# Hylleraas and perimetric volume elements and the three-body generating integral

## Premises and conventions

Two electrons have position vectors $\mathbf r_1,\mathbf r_2$ measured from a fixed nucleus. Write $r_1=|\mathbf r_1|$, $r_2=|\mathbf r_2|$, $r_{12}=|\mathbf r_1-\mathbf r_2|$. Integrands depend on these three distances alone, as they do for matrix elements between S-state functions of $r_1,r_2,r_{12}$. The parameters $a,b,c$ are real. Lengths are in bohr and energies in hartree ($E_h$) unless another unit is stated.

**Claims.**

1. After integration over the orientation of the triangle formed by the three particles,
$$d^3r_1\,d^3r_2\;\to\;8\pi^2\,r_1r_2r_{12}\,dr_1\,dr_2\,dr_{12}=\frac{\pi^2}{4}(x+y)(y+z)(z+x)\,dx\,dy\,dz,$$
where $x,y,z$ are the perimetric coordinates defined in step 2, each running independently over $(0,\infty)$.

2. If $a+b$, $b+c$ and $c+a$ are positive,
$$I(a,b,c)=\int\frac{e^{-ar_1-br_2-cr_{12}}}{r_1r_2r_{12}}\,d^3r_1\,d^3r_2=\frac{16\pi^2}{(a+b)(b+c)(c+a)}.$$

3. Derivatives of $I$ give the overlap, potential and kinetic matrix elements in a Hylleraas basis.

## Step 1: from vectors to distances

Hold $\mathbf r_1$ fixed and use spherical coordinates for $\mathbf r_2$ with polar axis along $\mathbf r_1$:
$$d^3r_2=r_2^2\sin\theta\,dr_2\,d\theta\,d\varphi .$$

The cosine law is
$$r_{12}^2=r_1^2+r_2^2-2r_1r_2\cos\theta .$$

At fixed $r_1,r_2$ its differential is $r_{12}\,dr_{12}=r_1r_2\sin\theta\,d\theta$. Hence
$$d^3r_2=\frac{r_2r_{12}}{r_1}\,dr_2\,dr_{12}\,d\varphi .$$

As $\theta$ runs from $0$ to $\pi$, $r_{12}$ increases from $|r_1-r_2|$ to $r_1+r_2$.

The integrand does not depend on $\varphi$, which gives $2\pi$, nor on the direction of $\mathbf r_1$, which gives $4\pi$. With the radial factor $r_1^2\,dr_1$,
$$4\pi\cdot2\pi\cdot r_1^2\cdot\frac{r_2r_{12}}{r_1}=8\pi^2r_1r_2r_{12}.$$

This is the Hylleraas volume element. Its limits are coupled:
$$|r_1-r_2|\le r_{12}\le r_1+r_2 .$$

## Step 2: perimetric coordinates

Define
$$x=-r_1+r_2+r_{12},\qquad y=r_1-r_2+r_{12},\qquad z=r_1+r_2-r_{12}.$$

Adding these in pairs gives the inverse:
$$r_1=\frac{y+z}{2},\qquad r_2=\frac{z+x}{2},\qquad r_{12}=\frac{x+y}{2}.$$

The coupled limits are the three triangle inequalities $r_1\le r_2+r_{12}$, $r_2\le r_1+r_{12}$ and $r_{12}\le r_1+r_2$, which read $x\ge0$, $y\ge0$, $z\ge0$. Conversely, any positive $x,y,z$ give positive distances that satisfy all three. The map is therefore one-to-one between the interior of the triangle region and the positive octant. The boundaries have zero volume.

The Jacobian is
$$\left|\frac{\partial(r_1,r_2,r_{12})}{\partial(x,y,z)}\right|
=\frac18\left|\det\begin{pmatrix}0&1&1\\1&0&1\\1&1&0\end{pmatrix}\right|=\frac18\cdot2=\frac14 .$$

Also $r_1r_2r_{12}=\frac18(x+y)(y+z)(z+x)$. The total prefactor is
$$8\pi^2\cdot\frac18\cdot\frac14=\frac{\pi^2}{4},$$
which proves claim 1.

## Step 3: the generating integral

The denominator $r_1r_2r_{12}$ cancels the same product in the Hylleraas volume element. With the Jacobian $1/4$,
$$I=8\pi^2\cdot\frac14\int_0^\infty\!\!\int_0^\infty\!\!\int_0^\infty e^{-ar_1-br_2-cr_{12}}\,dx\,dy\,dz .$$

Collect the exponent by perimetric coordinate:
$$ar_1+br_2+cr_{12}=\frac{b+c}{2}\,x+\frac{c+a}{2}\,y+\frac{a+b}{2}\,z .$$

The integrand is positive, so Tonelli's theorem permits iterated integration. Each factor is $\int_0^\infty e^{-pt}\,dt=1/p$, which requires $p>0$. Therefore
$$I=2\pi^2\cdot\frac{2}{b+c}\cdot\frac{2}{c+a}\cdot\frac{2}{a+b}
=\frac{16\pi^2}{(a+b)(b+c)(c+a)},$$
which proves claim 2. One of the parameters may be zero or negative, provided that the three pair sums stay positive.

## Step 4: derivatives

For integers $l,m,n\ge0$ define
$$I_{lmn}=\int r_1^{l-1}r_2^{m-1}r_{12}^{n-1}e^{-ar_1-br_2-cr_{12}}\,d^3r_1\,d^3r_2 .$$

Each factor $r_1$, $r_2$ or $r_{12}$ comes from $-\partial_a$, $-\partial_b$ or $-\partial_c$ acting on the exponential, so
$$I_{lmn}=(-\partial_a)^l(-\partial_b)^m(-\partial_c)^n\,I(a,b,c).$$

To justify differentiation under the integral, let the parameters vary in a neighbourhood where all pair sums are at least $2\delta>0$. In perimetric coordinates the differentiated integrand is then bounded by a polynomial times $e^{-\delta(x+y+z)}$. This bound is integrable and independent of the parameters, so dominated convergence applies.

## Step 5: why these integrals suffice

Take real basis functions
$$\phi=r_1^{\,i}r_2^{\,j}r_{12}^{\,k}e^{-\alpha r_1-\beta r_2},\qquad i,j,k\in\{0,1,2,\dots\},\quad \alpha,\beta>0 .$$
Exchanging the electrons gives a function of the same form. For a pair $\phi,\phi'$ set $a=\alpha+\alpha'$, $b=\beta+\beta'$, and put $c=0$ after differentiation. The pair sums $a+b$, $b$ and $a$ are positive.

**Overlap and potentials.** The product $\phi\phi'$ contains nonnegative powers of the distances. Multiplication by $1/r_1$, $1/r_2$ or $1/r_{12}$ lowers one power by one. All powers are at least $-1$, so each element is some $I_{lmn}$.

**Kinetic energy.** Use the gradient form
$$T=\frac12\int(\nabla_1\phi\cdot\nabla_1\phi'+\nabla_2\phi\cdot\nabla_2\phi')\,d^3r_1\,d^3r_2 .$$

The chain rule gives
$$\nabla_1\phi=\frac{\partial\phi}{\partial r_1}\,\frac{\mathbf r_1}{r_1}+\frac{\partial\phi}{\partial r_{12}}\,\frac{\mathbf r_1-\mathbf r_2}{r_{12}} .$$

The scalar product of the two unit vectors follows from the cosine law:
$$\frac{\mathbf r_1\cdot(\mathbf r_1-\mathbf r_2)}{r_1r_{12}}=\frac{r_1^2+r_{12}^2-r_2^2}{2r_1r_{12}} .$$

Hence
$$\nabla_1\phi\cdot\nabla_1\phi'=\frac{\partial\phi}{\partial r_1}\frac{\partial\phi'}{\partial r_1}+\frac{\partial\phi}{\partial r_{12}}\frac{\partial\phi'}{\partial r_{12}}
+\frac{r_1^2+r_{12}^2-r_2^2}{2r_1r_{12}}\left(\frac{\partial\phi}{\partial r_1}\frac{\partial\phi'}{\partial r_{12}}+\frac{\partial\phi}{\partial r_{12}}\frac{\partial\phi'}{\partial r_1}\right).$$

Differentiating a nonnegative integer power produces no negative power, because the derivative of the zeroth power vanishes. The quotient lowers the powers of $r_1$ and $r_{12}$ by at most one. All powers are again at least $-1$. The term with $\nabla_2$ follows by exchanging the labels 1 and 2. This proves claim 3.

## Step 6: the repulsion integral

For nuclear charge $Z$ take the normalized product of two hydrogenic ground-state functions,
$$\psi=\frac{Z^3}{\pi}e^{-Z(r_1+r_2)} .$$
Then $\psi^2$ has $a=b=2Z$ and $c=0$.

**Norm.** The overlap needs $l=m=n=1$. First,
$$-\partial_cI\big|_{c=0}=\frac{16\pi^2}{(a+b)ab}\left(\frac1a+\frac1b\right)=\frac{16\pi^2}{a^2b^2} .$$
Applying $\partial_a\partial_b$ gives
$$I_{111}\big|_{c=0}=\frac{64\pi^2}{a^3b^3}=\frac{\pi^2}{Z^6}\quad\text{at }a=b=2Z .$$
Multiplication by $Z^6/\pi^2$ gives 1, as normalization requires.

**Repulsion.** Since $1/r_{12}=r_1r_2/(r_1r_2r_{12})$, the indices are $l=m=1$, $n=0$. No derivative in $c$ occurs, so $c=0$ may be set first. Let $s=a+b$ and $F=1/(abs)$. Then
$$\partial_aF=-F\left(\frac1a+\frac1s\right),$$
$$\partial_b\partial_aF=F\left[\left(\frac1a+\frac1s\right)\left(\frac1b+\frac1s\right)+\frac1{s^2}\right].$$

Because $\frac1a+\frac1b=\frac{s}{ab}$, the bracket equals $\frac{2}{ab}+\frac{2}{s^2}$. Thus
$$I_{110}\big|_{c=0}=\frac{32\pi^2}{ab(a+b)}\left[\frac1{ab}+\frac1{(a+b)^2}\right].$$

At $a=b=2Z$,
$$I_{110}=\frac{32\pi^2}{16Z^3}\left[\frac1{4Z^2}+\frac1{16Z^2}\right]=\frac{5\pi^2}{8Z^5},$$
and therefore
$$\left\langle\frac1{r_{12}}\right\rangle=\frac{Z^6}{\pi^2}\,I_{110}=\frac{5Z}{8}.$$

## Numerical illustration: the two-electron sequence

Take the nonrelativistic Hamiltonian with a fixed point nucleus,
$$H=-\frac12\nabla_1^2-\frac12\nabla_2^2-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}} .$$

Each hydrogenic factor of $\psi$ contributes $-Z^2/2$, so
$$E_\psi=\langle\psi|H|\psi\rangle=-Z^2+\frac{5Z}{8}.$$

The spatial function is symmetric and combines with the spin singlet. By the variational principle, $E_\psi$ is an upper bound to the ground-state energy of $H$. The threshold for removing one electron, left at rest at infinity, is $E_{\rm th}=-Z^2/2$.

| Ion | $Z$ | $\langle1/r_{12}\rangle$ ($E_h$) | $\langle1/r_{12}\rangle$ (eV) | $E_\psi$ ($E_h$) | $E_{\rm th}$ ($E_h$) |
|---|---|---|---|---|---|
| H⁻ | 1 | 0.625 | 17.01 | -0.375 | -0.500 |
| Li⁺ | 3 | 1.875 | 51.02 | -7.125 | -4.500 |
| Be²⁺ | 4 | 2.500 | 68.03 | -13.500 | -8.000 |
| B³⁺ | 5 | 3.125 | 85.04 | -21.875 | -12.500 |

The repulsion grows linearly, by 17.01 eV per unit of nuclear charge. The condition $E_\psi<E_{\rm th}$ is equivalent to $Z>5/4$. For Li⁺, Be²⁺ and B³⁺ the bound lies below the threshold, so this Hamiltonian binds the second electron. For H⁻ the bound lies above the threshold, and this trial function leaves the question of binding undecided.

The variational bound starts above the one-electron threshold at $Z=1$, crosses it at $Z=5/4$ and stays below it for all larger $Z$ shown. Plotted are $E_\psi$ and $E_{\rm th}$, each divided by $Z^2$, against the nuclear charge, which is treated as continuous.

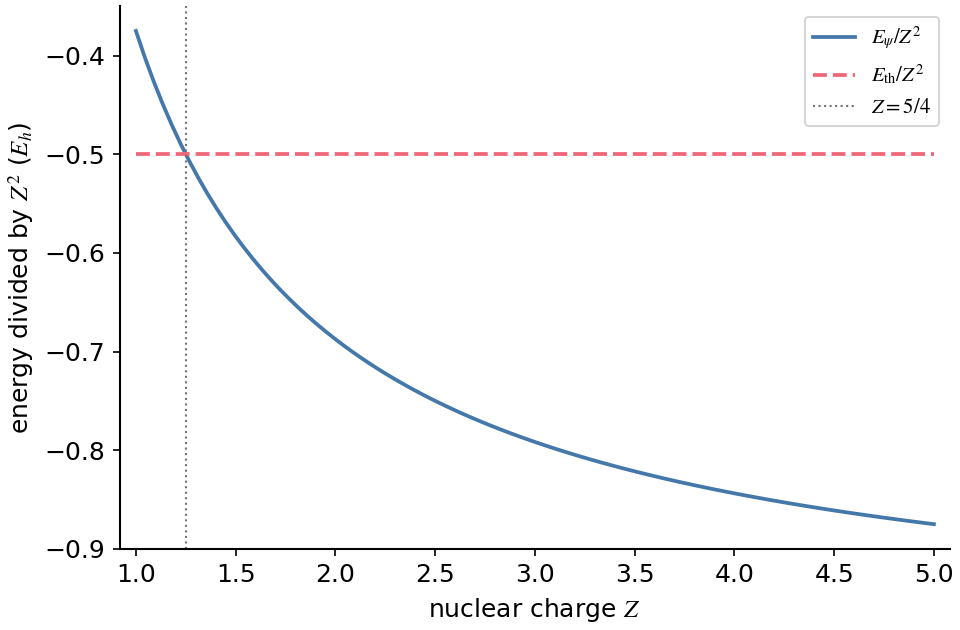

